# How far apart do the E and 1/E models project?

Two breakdown models are fitted to the same lifetime and the same slope at a stress field $E_s$, then extended to a lower use field $E_u$. This guide derives the gap between their projections and finds its limits. Pause at each **Predict** and commit to an answer before reading on.

## Premises and conventions

Fields are magnitudes, with $0<E_u<E_s$. Temperature, oxide area and failure percentile are the same for every lifetime. The two laws are

$$\ln t_E = a-\gamma E,\qquad \ln t_{1/E}=b+\frac{G}{E}.$$

The slope $\gamma=-\,d\ln t/dE$ at $E_s$ is positive and uses the natural logarithm. A slope quoted in decades per unit field is multiplied by $\ln 10$ to give $\gamma$. Both models give the lifetime $t_s$ at $E_s$.

**Predict:** what value of $G$ gives the 1/E model the slope $\gamma$ at $E_s$?

The 1/E model has $-d\ln t/dE=G/E^2$. Setting this equal to $\gamma$ at $E_s$ gives $G=\gamma E_s^2$. The projections are then

$$\ln\frac{t_E}{t_s}=\gamma(E_s-E_u),\qquad \ln\frac{t_{1/E}}{t_s}=\gamma E_s^2\left(\frac1{E_u}-\frac1{E_s}\right)=\gamma(E_s-E_u)\frac{E_s}{E_u}.$$

Subtracting the first from the second gives the gap

$$\boxed{\Delta\equiv\ln\frac{t_{1/E}}{t_E}=\frac{\gamma(E_s-E_u)^2}{E_u}}$$

It is positive, so the 1/E model projects the longer life.

## Dimensional analysis

**Predict:** how many dimensionless groups control $\Delta$?

The lifetime $t_s$ has cancelled. What remains is $\gamma$ (inverse field), $E_s$ and $E_u$. Three quantities with one independent dimension form two groups:

$$g=\gamma E_s,\qquad u=\frac{E_u}{E_s},\qquad \Delta=g\,\frac{(1-u)^2}{u}.$$

In these groups $\ln(t_E/t_s)=g(1-u)$ and $\ln(t_{1/E}/t_s)=g(1-u)/u$. Hence

$$\frac{t_{1/E}}{t_s}=\left(\frac{t_E}{t_s}\right)^{1/u},\qquad \frac{\Delta}{\ln(t_E/t_s)}=\frac{1-u}{u}.$$

At $u=1/2$ the gap equals the E model's whole logarithmic extrapolation. Below $u=1/2$ it exceeds it.

## Varying the use field

Hold $\gamma$ and $E_s$ fixed.

**Predict:** does the gap open linearly or quadratically as $E_u$ leaves $E_s$?

Matching removes the constant and linear terms, so the opening is quadratic. With $\delta=1-u$,

$$\Delta=\frac{g\delta^2}{1-\delta}=g\delta^2(1+\delta+\dots)\qquad(\delta\to0).$$

At the other end,

$$\Delta=g\left(\frac1u-2+u\right)=\frac gu(1-2u+\dots)\qquad(u\to0).$$

**Predict:** where do the leading terms $g\delta^2$ and $g/u$ cross?

They do not cross for $0<u<1$, since $g\delta^2<g<g/u$. A crossover can still be defined by equal factors of error. The near-stress term is too small by the factor $1/u$, and the low-field term is too large by the factor $1/(1-u)^2$. These factors are equal when $u=(1-u)^2$, so

$$u_c=\frac{3-\sqrt5}{2},\qquad \Delta(u_c)=g.$$

Above $u_c$ the near-stress term has the smaller factor of error; below $u_c$ the low-field term has it.

Which leading term lies closer to the full gap at a given use field? The plot shows $\Delta/g$ and its two leading terms against $u$, with $\gamma$ and $E_s$ fixed; on the logarithmic vertical axis, equal factors of error are equal distances. The full gap runs between the two terms, close to the low-field term at small $u$ and to the near-stress term as $u$ nears 1, and it is midway between them at $u_c=$ 0.382.

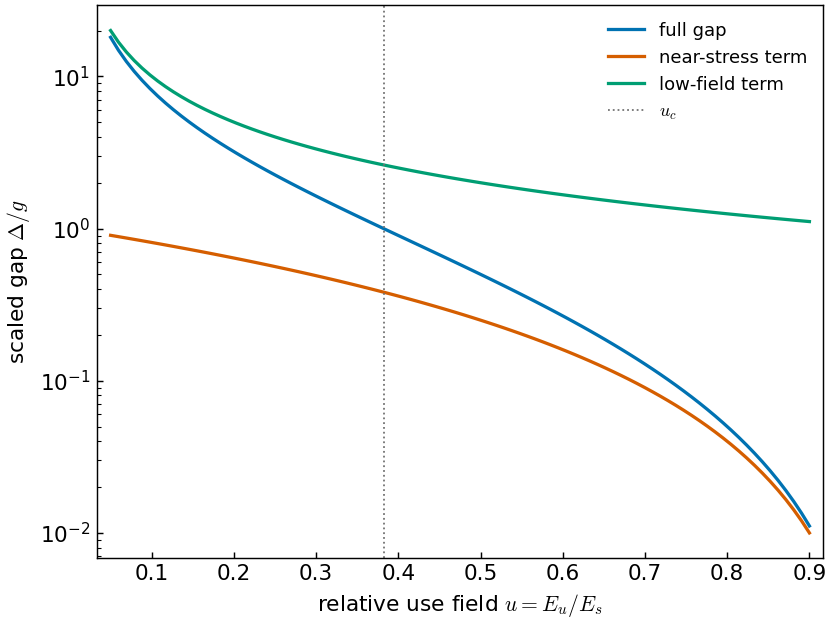

## Varying the slope

Hold both fields fixed. The logarithmic gap is proportional to $\gamma$, but the lifetime ratio is not. Its fractional excess is

$$\frac{t_{1/E}}{t_E}-1=e^\Delta-1=
\begin{cases}
\Delta\,(1+\Delta/2+\dots), & \Delta\to0,\\
e^\Delta(1-e^{-\Delta}), & \Delta\to\infty.
\end{cases}$$

Take $\Delta=1$, a lifetime ratio of $e$, as the boundary between the two regimes. It lies at

$$\gamma_*=\frac{E_u}{(E_s-E_u)^2},\qquad \Delta=\frac{\gamma}{\gamma_*}.$$

**Predict:** for a given $g$, how far below stress can the use field go before $\Delta$ reaches 1?

Setting $g(1-u)^2=u$ gives $u^2-(2+1/g)u+1=0$. The product of the roots is 1, and the root below 1 is

$$u_1=1+\frac1{2g}-\sqrt{\frac1g+\frac1{4g^2}}.$$

Its limits are

$$1-u_1=\frac1{\sqrt g}-\frac1{2g}+\dots\quad(g\to\infty),\qquad u_1=g-2g^2+\dots\quad(g\to0).$$

For large $g$, a fourfold steeper $g$ therefore halves the leading-order relative distance over which the models stay within a factor $e$.

## Varying the stress field

Now hold $E_u$ fixed and move $E_s$.

**Predict:** does the gap grow without bound as $E_s$ rises?

The answer depends on what stays constant when the match is repeated at a new $E_s$. Let $y=(E_s-E_u)/E_u$.

**Constant $\gamma$.** This holds when the lifetimes being fitted follow the E law. Then

$$\Delta=\gamma E_u y^2=\frac{\gamma E_s^2}{E_u}\left(1-\frac{2E_u}{E_s}+\frac{E_u^2}{E_s^2}\right).$$

The quadratic in $y$ has no correction, and the gap grows without bound. It reaches 1 at $E_s=E_u+\sqrt{E_u/\gamma}$.

**Constant $G$.** This holds when the lifetimes follow the 1/E law, so that the fitted slope is $\gamma=G/E_s^2$. Then

$$\Delta=\frac{G}{E_u}\frac{y^2}{(1+y)^2}=
\begin{cases}
\dfrac{G}{E_u}\,y^2(1-2y+\dots), & y\to0,\\
\dfrac{G}{E_u}\left(1-\dfrac2y+\dots\right), & y\to\infty.
\end{cases}$$

The gap now approaches the ceiling $G/E_u$. The leading terms cross at $y=1$, which is $E_s=2E_u$, and there the gap is one quarter of the ceiling.

## Numbers for a logic gate oxide

Consider a model SiO₂ gate oxide stressed at 10 MV/cm and used at 5 MV/cm. Its slope is assumed to be $\gamma=$ 3.5 cm/MV, and its stress lifetime is assumed to be 10 s. The groups are $g=$ 35 and $u=$ 0.500.

**Predict:** with $u=1/2$, how are the two lifetime multipliers related?

The 1/E multiplier is the square of the E multiplier.

| Model | $t(E_u)/t_s$ | Projected life (s) |
|---|---:|---:|
| E | 3.98 × 10⁷ | 3.98 × 10⁸ |
| 1/E | 1.59 × 10¹⁵ | 1.59 × 10¹⁶ |

The gap is $\Delta=$ 17.5, or 7.60 decades. The near-stress term alone gives 8.75, and the low-field term alone gives 70.

The crossovers for the same model are:

| Crossover | Quantity | Value |
|---|---|---:|
| $\Delta=1$, fields fixed | $\gamma_*$ | 0.200 cm/MV |
| $\Delta=1$, $\gamma$ and $E_s$ fixed | $E_u=u_1E_s$ | 8.45 MV/cm |
| $\Delta=1$, $\gamma$ and $E_u$ fixed | $E_s$ | 6.20 MV/cm |
| Equal error factors | $E_u=u_cE_s$ | 3.82 MV/cm |
| Leading terms cross, $G$ and $E_u$ fixed | $E_s=2E_u$ | 10 MV/cm |

The use field lies above the equal-error crossover, so the near-stress term has the smaller factor of error, although it gives half the gap. The stress field sits at the constant-$G$ crossover.

**Last prediction:** keep $\gamma$ and the use field, but lower the stress field to $3E_u/2$. What happens to the gap?

The separation $E_s-E_u$ halves, so $\Delta$ falls to one quarter, 4.38. The lifetime ratio between the models drops from 3.98 × 10⁷ to 79.4.